# Favard's theorem and the Golub–Welsch construction

**Conventions.** Real numbers $a_k$ ($k\ge 0$), positive numbers $b_k$ ($k\ge 1$) and a mass $\mu_0>0$ are given, and $b_0=0$. They define monic polynomials by

$$p_{k+1}(x)=(x-a_k)\,p_k(x)-b_k\,p_{k-1}(x),\qquad p_0=1,\quad p_{-1}=0. \tag{1}$$

Put $h_k=b_1b_2\cdots b_k$, $h_0=1$ and $q_k=p_k/\sqrt{h_k}$, with $q_{-1}=0$. Then (1) takes the symmetric form

$$x\,q_k=\sqrt{b_{k+1}}\,q_{k+1}+a_k\,q_k+\sqrt{b_k}\,q_{k-1}. \tag{2}$$

The Jacobi matrix $J_n$ is the real symmetric tridiagonal $n\times n$ matrix with diagonal $a_0,\dots,a_{n-1}$ and off-diagonal $\sqrt{b_1},\dots,\sqrt{b_{n-1}}$. Rows and columns are numbered from 0, so the first component of a vector has index 0. Eigenvalues are numbered $j=1,\dots,n$ in ascending order. Measures are positive measures on the real line.

## Problem 1. Zeros as eigenvalues

Show that $\det(x-J_n)=p_n(x)$ and that $p_n$ has $n$ simple real zeros. Find the normalised eigenvectors of $J_n$.

**Solution.** Expand $\det(x-J_{k+1})$ along its last row. The result is $(x-a_k)\det(x-J_k)-b_k\det(x-J_{k-1})$, which is recurrence (1). The starting values, 1 for the empty determinant and $x-a_0$ for $J_1$, also agree. So the zeros $x_j$ of $p_n$ are the eigenvalues of $J_n$, and they are real.

In the eigenvalue equation, rows $0,\dots,n-2$ fix the components $1,\dots,n-1$ one after another from component 0, because no $\sqrt{b_k}$ vanishes. Each eigenspace is therefore one-dimensional. A symmetric matrix is diagonalisable, so the $n$ eigenvalues are distinct.

Collect the first $n$ equations (2), with $\mathbf q=(q_0,\dots,q_{n-1})^T$ and the last unit vector $\mathbf e_{n-1}$:

$$J_n\,\mathbf q(x)=x\,\mathbf q(x)-\sqrt{b_n}\,q_n(x)\,\mathbf e_{n-1}.$$

The last term vanishes at $x=x_j$. With the first component chosen positive, the normalised eigenvector has components

$$v_{kj}=v_{0j}\,q_k(x_j),\qquad v_{0j}=\Big[\sum_{k=0}^{n-1}q_k(x_j)^2\Big]^{-1/2}. \tag{3}$$

## Problem 2. A measure on n points

Let $\nu_n$ be the measure that places at each $x_j$ the weight

$$w_j=\mu_0\,v_{0j}^2>0. \tag{4}$$

(a) Show that $q_0,\dots,q_{n-1}$ are orthogonal under $\nu_n$. (b) Show that the moments of $\nu_n$ up to order $2n-1$ do not change when $n$ is increased, and find the change at order $2n$.

**Solution.** (a) The matrix $(v_{kj})$ has orthonormal columns, hence orthonormal rows. By (3), for $k,l<n$,

$$\int q_kq_l\,d\nu_n=\sum_j w_j\,q_k(x_j)\,q_l(x_j)=\mu_0\sum_j v_{kj}v_{lj}=\mu_0\,\delta_{kl}. \tag{5}$$

The case $k=l=0$ gives the total mass $\mu_0$.

(b) The spectral decomposition of $J_n$ gives

$$\int x^m\,d\nu_n=\mu_0\sum_j v_{0j}^2\,x_j^m=\mu_0\,(J_n^m)_{00}.$$

Written out, $(J_n^m)_{00}$ is a sum over walks of $m$ steps from index 0 back to index 0. A step that stays at $k$ contributes a factor $a_k$. A step between $k-1$ and $k$ contributes $\sqrt{b_k}$.

For $N>n$, the walks present in $J_N$ and absent in $J_n$ are those that reach index $n$. They need at least $2n$ steps. With $2n$ steps there is one such walk, straight out and back, and its product is $b_1\cdots b_n$. Hence

$$(J_N^m)_{00}-(J_n^m)_{00}=\begin{cases}0,& m\le 2n-1,\\ h_n,& m=2n.\end{cases} \tag{6}$$

Define $\mu_m$ as the common value of $\mu_0(J_n^m)_{00}$ for all $n$ with $2n-1\ge m$.

## Problem 3. Favard's theorem

Prove that there is a measure $\nu$ with infinite support such that

$$\int p_k\,p_l\,d\nu=\mu_0\,h_k\,\delta_{kl}\qquad\text{for all }k,l\ge0. \tag{7}$$

Prove that $\nu$ is unique if the sequences $a_k$ and $b_k$ are bounded.

**Solution.** *Existence.* The distribution functions of the $\nu_n$ are nondecreasing and bounded by $\mu_0$. By Helly's selection theorem a subsequence converges to a nondecreasing function, which defines a measure $\nu$. Along this subsequence the integral of $x^m$ over $[-R,R]$ converges to the integral under $\nu$, provided $\pm R$ carry no mass of $\nu$.

To control the tails choose an integer $r$ with $2r>m$. For $n>r$,

$$\int_{|x|>R}|x|^m\,d\nu_n\le R^{m-2r}\int x^{2r}\,d\nu_n=R^{m-2r}\mu_{2r}.$$

The bound does not depend on $n$. It passes to $\nu$: restrict the integral to $R<|x|<R'$, take the limit along the subsequence, and let $R'\to\infty$. Letting $R\to\infty$ now gives $\int x^m\,d\nu=\mu_m$ for every $m$.

For $n>\max(k,l)$ the product $q_kq_l$ has degree at most $2n-2$. Its integrals under $\nu$ and $\nu_n$ are then equal, and (5) gives (7).

*Support.* Functions on $N$ points form a space of dimension $N$. It cannot hold the $N+1$ orthogonal functions $p_0,\dots,p_N$ of nonzero norm. So the support is infinite.

*Uniqueness.* Any measure obeying (7) has $\int p_k\,d\nu=\mu_0\delta_{k0}$. Since $x^m$ is a combination of $p_0,\dots,p_m$, all such measures have the same moments $\mu_m$.

Let $|a_k|\le A$ and $b_k\le B$. Gershgorin's theorem gives $|x_j|\le L=A+2\sqrt B$ for every $n$, so $\mu_{2r}\le\mu_0L^{2r}$. A mass $\eta>0$ in $|x|\ge L'>L$ would give $\mu_{2r}\ge\eta\,(L')^{2r}$, a contradiction for large $r$. All the measures therefore live on $[-L,L]$. There polynomials are dense in the continuous functions (Weierstrass), so equal moments imply equal measures.

## Problem 4. The Golub–Welsch construction

Now start from a measure $\nu$ with infinite support, mass $\mu_0$ and finite moments. A quadrature rule has degree $m$ if it reproduces the integrals of all polynomials of degree at most $m$. Find a rule with $n$ real nodes and degree $2n-1$. Show that it is unique and that no such rule has degree $2n$.

**Solution.** The form $\langle f,g\rangle=\int fg\,d\nu$ is positive definite on real polynomials, because a nonzero polynomial cannot vanish on an infinite support. Gram–Schmidt gives monic orthogonal polynomials $p_k$. For $l<k-1$ one has $\langle xp_k,p_l\rangle=\langle p_k,xp_l\rangle=0$. So $xp_k$ contains no $p_l$ below $p_{k-1}$, and (1) holds with

$$a_k=\frac{\langle xp_k,p_k\rangle}{\langle p_k,p_k\rangle},\qquad b_k=\frac{\langle p_k,p_k\rangle}{\langle p_{k-1},p_{k-1}\rangle}>0.$$

Thus $\nu$ obeys (7), and by Problem 3 its moments are the $\mu_m$. Equation (6) becomes

$$\int x^m\,d\nu-\sum_j w_j\,x_j^m=\begin{cases}0,& m\le 2n-1,\\ \mu_0h_n,& m=2n.\end{cases} \tag{8}$$

This is the Gauss rule, of degree $2n-1$.

Take any rule with $n$ real nodes, and let $\Pi$ be the monic polynomial of degree $n$ that vanishes at them. The rule assigns 0 to $\Pi^2$, whose integral is positive. Degree $2n$ is impossible.

If the rule has degree $2n-1$, then $\langle\Pi,p_k\rangle=0$ for $k<n$, so $\Pi=p_n$ and the nodes are the $x_j$. Let $\ell_j$ be the Lagrange polynomial of degree $n-1$ with $\ell_j(x_i)=\delta_{ij}$. Applying the rule to $\ell_j$ fixes the weight as $\int\ell_j\,d\nu$. The rule is unique.

**Result.** Form $J_n$ and diagonalise it. The Gauss nodes are its eigenvalues. The Gauss weights are $\mu_0$ times the squared first components of its normalised eigenvectors.

## Problem 5. Error of the Stieltjes transform

Let the measure of Problem 4 live on $[c-D,c+D]$. For complex $z$ off this segment define

$$\Delta(z)=\int\frac{d\nu(x)}{z-x},\qquad \Delta_n(z)=\sum_j\frac{w_j}{z-x_j}.$$

(a) Find $\Delta-\Delta_n$ and its leading term at large $z$. (b) Bound it by a geometric sequence in $n$.

**Solution.** The Gauss rule applied to $\ell_j^2$ and $x\ell_j^2$ gives $x_j=\int x\ell_j^2\,d\nu\big/\int\ell_j^2\,d\nu$. Each node is a mean value of $x$ and lies in the segment, so $p_n(z)\ne0$.

(a) The quotient $[p_n(z)^2-p_n(x)^2]/(z-x)$ is a polynomial in $x$ of degree $2n-1$. Its integral equals its Gauss sum, which is $p_n(z)^2\Delta_n(z)$ because $p_n(x_j)=0$. Rearranging, and using (7) for the leading term,

$$\Delta(z)-\Delta_n(z)=\frac{1}{p_n(z)^2}\int\frac{p_n(x)^2}{z-x}\,d\nu(x)=\frac{\mu_0h_n}{z^{2n+1}}+O(z^{-2n-2}). \tag{9}$$

(b) Write $x=c+D\xi$ and $z=c+\tfrac12D(u+1/u)$ with $|u|<1$. The generating function of the Chebyshev polynomials $T_k$ gives

$$\frac1{z-x}=\frac{2u}{D(1-u^2)}\Big[1+2\sum_{k\ge1}u^k\,T_k(\xi)\Big].$$

By (8) the terms with $k\le 2n-1$ cancel in $\Delta-\Delta_n$. In each remaining term $|T_k|\le1$, so the integral and the Gauss sum of $T_k$ differ by at most $2\mu_0$. Summing the geometric series from $k=2n$,

$$|\Delta-\Delta_n|\le C\,|u|^{2n},\qquad C=\frac{8\mu_0\,|u|}{D\,|1-u^2|\,(1-|u|)}. \tag{10}$$

Hence $\Delta_n(z)\to\Delta(z)$ at every $z$ off the segment.

## Problem 6. Optimal bath of an Anderson impurity

Measure energies from the Fermi level. One impurity orbital with energy $\varepsilon_d$ and repulsion $U$ couples to bath states $\lambda$ through real amplitudes $V_\lambda$:

$$H=\varepsilon_d\sum_\sigma n_{d\sigma}+U\,n_{d\uparrow}n_{d\downarrow}+\sum_{\lambda\sigma}\Big[\varepsilon_\lambda\,c^\dagger_{\lambda\sigma}c_{\lambda\sigma}+V_\lambda\big(d^\dagger_\sigma c_{\lambda\sigma}+c^\dagger_{\lambda\sigma}d_\sigma\big)\Big]. \tag{11}$$

Here $\sigma$ is the spin and $n_{d\sigma}=d^\dagger_\sigma d_\sigma$. Show that the bath acts on the impurity through a Stieltjes transform. Call a bath of $n$ levels *optimal* if it reproduces as many consecutive terms of the large-$z$ expansion of this transform as possible, from the leading term on. Find the optimal bath for a continuous band of finite width.

**Solution.** The bath is quadratic in the fermion operators. In the imaginary-time path integral at temperature $T$, integrate it out at each Matsubara frequency $\omega=(2l+1)\pi k_BT$, with $l$ an integer. The Gaussian integral leaves the $U$ term unchanged and replaces $i\omega-\varepsilon_d$ by the Schur complement $i\omega-\varepsilon_d-\Delta(i\omega)$, where

$$\Delta(z)=\sum_\lambda\frac{V_\lambda^2}{z-\varepsilon_\lambda}.$$

This hybridisation function is the Stieltjes transform of

$$d\nu=\frac{\Gamma(\varepsilon)}{\pi}\,d\varepsilon,\qquad \Gamma(\varepsilon)=\pi\sum_\lambda V_\lambda^2\,\delta(\varepsilon-\varepsilon_\lambda).$$

For a continuous band, $\Gamma$ is a nonnegative integrable function and $\nu$ has infinite support. At large $z$, $\Delta=\sum_m\mu_mz^{-m-1}$.

A bath of $n$ levels is a quadrature rule with nodes $\varepsilon_j$ and weights $V_j^2$. By Problem 4 it matches at most $2n$ consecutive moments from $\mu_0$ on. It matches $\mu_0,\dots,\mu_{2n-1}$ for

$$\varepsilon_j=x_j,\qquad V_j=\sqrt{\mu_0}\;v_{0j}. \tag{12}$$

This choice is unique up to the order of the levels and the signs of the $V_j$. It does not depend on $\varepsilon_d$, $U$ or $T$.

The orthogonal transformation $f_k=\sum_jv_{kj}c_j$, for each spin, gives

$$\sum_jV_jc_j=\sqrt{\mu_0}\,f_0,\qquad \sum_j\varepsilon_j\,c_j^\dagger c_j=\sum_{k,l}(J_n)_{kl}\,f_k^\dagger f_l.$$

So the optimal bath is equivalent to a chain with site energies $a_k$ and hoppings $\sqrt{b_k}$, attached to the impurity by $\sqrt{\mu_0}$. Conversely, by Problem 3, every semi-infinite chain with bounded real $a_k$, bounded positive $b_k$ and given $\mu_0$ belongs to one bath measure.

## Problem 7. Jacobi matrix for a model of Co in Cu

Model one $d$ orbital of a Co atom in a Cu line by (11). Take a three-dimensional parabolic band, cut off at width $W$, and an energy-independent coupling. Then $\Gamma$ follows the square-root density of states:

$$\Gamma(\varepsilon)=\Gamma_F\sqrt{1+\varepsilon/E_F},\qquad -E_F\le\varepsilon\le W-E_F,$$

and $\Gamma=0$ outside. The assumed parameters are a Fermi level $E_F$ = 7 eV above the band bottom, a width $W$ = 12 eV and a hybridisation $\Gamma_F$ = 0.4 eV. All numbers below belong to this model. Find $\mu_0$, $a_k$, $b_k$ and $\Delta(z)$.

**Solution.** With $y=(\varepsilon+E_F)/W$ in $[0,1]$,

$$d\nu=\tfrac32\,\mu_0\sqrt y\,dy,\qquad \mu_0=\frac{2\,\Gamma_FW}{3\pi}\sqrt{\frac W{E_F}}.$$

This gives $\mu_0$ = 1.33 eV². The substitution $y=t^2$ turns the scalar product into

$$\int_0^1\sqrt y\,f(y)\,g(y)\,dy=\int_{-1}^1\big[t\,f(t^2)\big]\big[t\,g(t^2)\big]\,dt.$$

The monic orthogonal polynomials in $y$ are therefore $\hat P_{2k+1}(t)/t$, where $\hat P_m$ is the monic Legendre polynomial. The Legendre recurrence reads

$$t\,\hat P_m=\hat P_{m+1}+\beta_m\hat P_{m-1},\qquad \beta_m=\frac{m^2}{4m^2-1}.$$

Applying it twice,

$$t^2\hat P_m=\hat P_{m+2}+(\beta_m+\beta_{m+1})\,\hat P_m+\beta_{m-1}\beta_m\,\hat P_{m-2}.$$

Set $m=2k+1$, divide by $t$ and return to the variable $\varepsilon=Wy-E_F$:

$$a_k=W(\beta_{2k+1}+\beta_{2k+2})-E_F,\qquad b_k=W^2\beta_{2k}\,\beta_{2k+1}. \tag{13}$$

The optimal levels are $\varepsilon_j=Wt_j^2-E_F$, where the $t_j$ are the positive zeros of $\hat P_{2n+1}$.

The same substitution gives the transform. With $s=(z+E_F)/W$, $\operatorname{Im}z>0$ and principal branches,

$$\Delta(z)=\frac{3\mu_0}{W}\int_0^1\frac{t^2\,dt}{s-t^2}=\frac{3\mu_0}{2W}\left[\sqrt s\,\ln\frac{\sqrt s+1}{\sqrt s-1}-2\right]. \tag{14}$$

## Problem 8. Five bath levels for the model

(a) Construct the optimal bath with $n=5$ and check its moments. (b) Find the relative error of $\Delta_5(i\omega)$ at $\omega$ = 5 eV, at $\omega$ = 1 eV and at the lowest Matsubara frequency $\pi k_BT$ for $T$ = 300 K. (c) At each frequency find a number of levels that guarantees a relative error below $\delta$ = 0.01.

**Solution.** (a) Equation (13) gives the entries of $J_5$.

| $k$ | $a_k$ (eV) | $\sqrt{b_k}$ (eV) |
|---|---|---|
| 0 | 0.200 | 0 |
| 1 | -0.867 | 3.142 |
| 2 | -0.949 | 3.039 |
| 3 | -0.973 | 3.018 |
| 4 | -0.983 | 3.011 |

Diagonalisation and (12) give the bath.

| $j$ | $\varepsilon_j$ (eV) | $v_{0j}^2$ | $V_j$ (eV) |
|---|---|---|---|
| 1 | -6.128 | 0.0573 | 0.276 |
| 2 | -3.766 | 0.1885 | 0.501 |
| 3 | -0.603 | 0.2979 | 0.630 |
| 4 | 2.443 | 0.2965 | 0.629 |
| 5 | 4.483 | 0.1598 | 0.462 |

The squared first components sum to 1. For the highest matched moment, $\mu_9/\mu_0$, the five levels give −6.0912 × 10⁵ eV⁹ and integration over the band gives −6.0912 × 10⁵ eV⁹. The moment $\mu_{10}$ is missed by $\mu_0h_5$, as (8) requires; this is a fraction 0.0137 of its value.

(b), (c) Compare (14) with the five-pole sum $\Delta_5$. In (10) put $D=W/2$ and $c=W/2-E_F$. The relative error is below $\delta$ when

$$n>\frac{\ln\big[C/(\delta\,|\Delta|)\big]}{2\ln(1/|u|)}.$$

Let $n_*$ be the smallest integer that meets this sufficient condition.

| $\omega$ (eV) | $\lvert\Delta\rvert$ (eV) | $\lvert\Delta-\Delta_5\rvert/\lvert\Delta\rvert$ | $\lvert u\rvert$ | $n_*$ |
|---|---|---|---|---|
| 5 | 0.204 | 6.56 × 10⁻⁴ | 0.466 | 5 |
| 1 | 0.354 | 0.345 | 0.845 | 22 |
| 0.0812 | 0.403 | 1.65 | 0.986 | 354 |

Five levels meet the tolerance at the highest of the three frequencies. At $\pi k_BT$ their error exceeds $|\Delta|$ itself and lies mainly in the real part. The imaginary part at this frequency is too small in magnitude: $\operatorname{Im}\Delta_5$ = -0.095 eV, against $\operatorname{Im}\Delta$ = -0.396 eV from (14). No level lies at the Fermi energy, so as $\omega\to0^+$,

$$\operatorname{Im}\Delta_5(i\omega)=-\omega\sum_j\frac{V_j^2}{\omega^2+\varepsilon_j^2}\to0,$$

whereas (14) gives $\operatorname{Im}\Delta(i\omega)\to-\Gamma_F$.

The hybridisation function $\Delta(i\omega)$ of (14) and its five-level approximation $\Delta_5(i\omega)$ are plotted against $\omega$, in real and imaginary parts, for $E_F$ = 7 eV, $W$ = 12 eV and $\Gamma_F$ = 0.4 eV. They agree at frequencies of several eV, but as $\omega$ falls the real parts separate, and below about $|\varepsilon_3|$ = 0.60 eV, the distance of the nearest level from the Fermi energy, $\operatorname{Im}\Delta_5$ turns towards zero while $\operatorname{Im}\Delta$ approaches $-\Gamma_F$. The lowest Matsubara frequency at 300 K, marked by the vertical line, lies well inside the range where five levels fail.

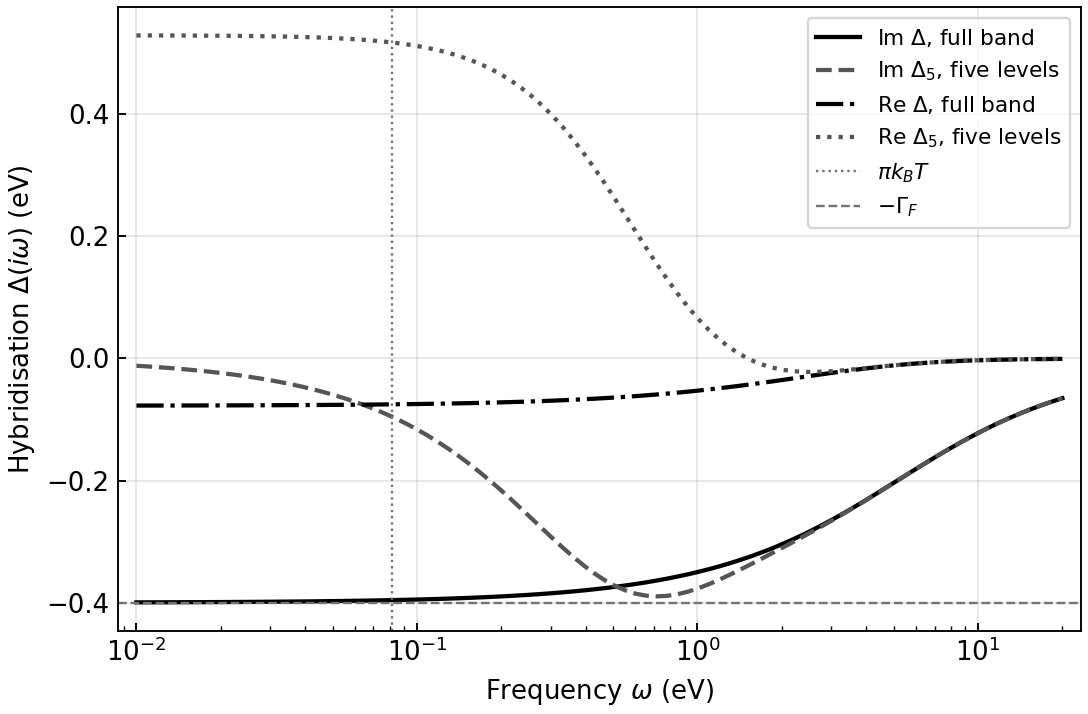

For the rate of convergence at small $\omega$, write $u=e^{-i\theta}$, so that $\cos\theta=(i\omega-c)/D$. To first order in $\omega$,

$$\ln\frac1{|u|}=\frac{\omega}{\sqrt{D^2-c^2}}=\frac{\omega}{\sqrt{E_F(W-E_F)}}.$$

At the lowest Matsubara frequency, lowering the bound (10) by a factor $e$ thus takes $\sqrt{E_F(W-E_F)}/(2\pi k_BT)$ further levels. This number grows as $1/T$, and for the model at 300 K it is 36.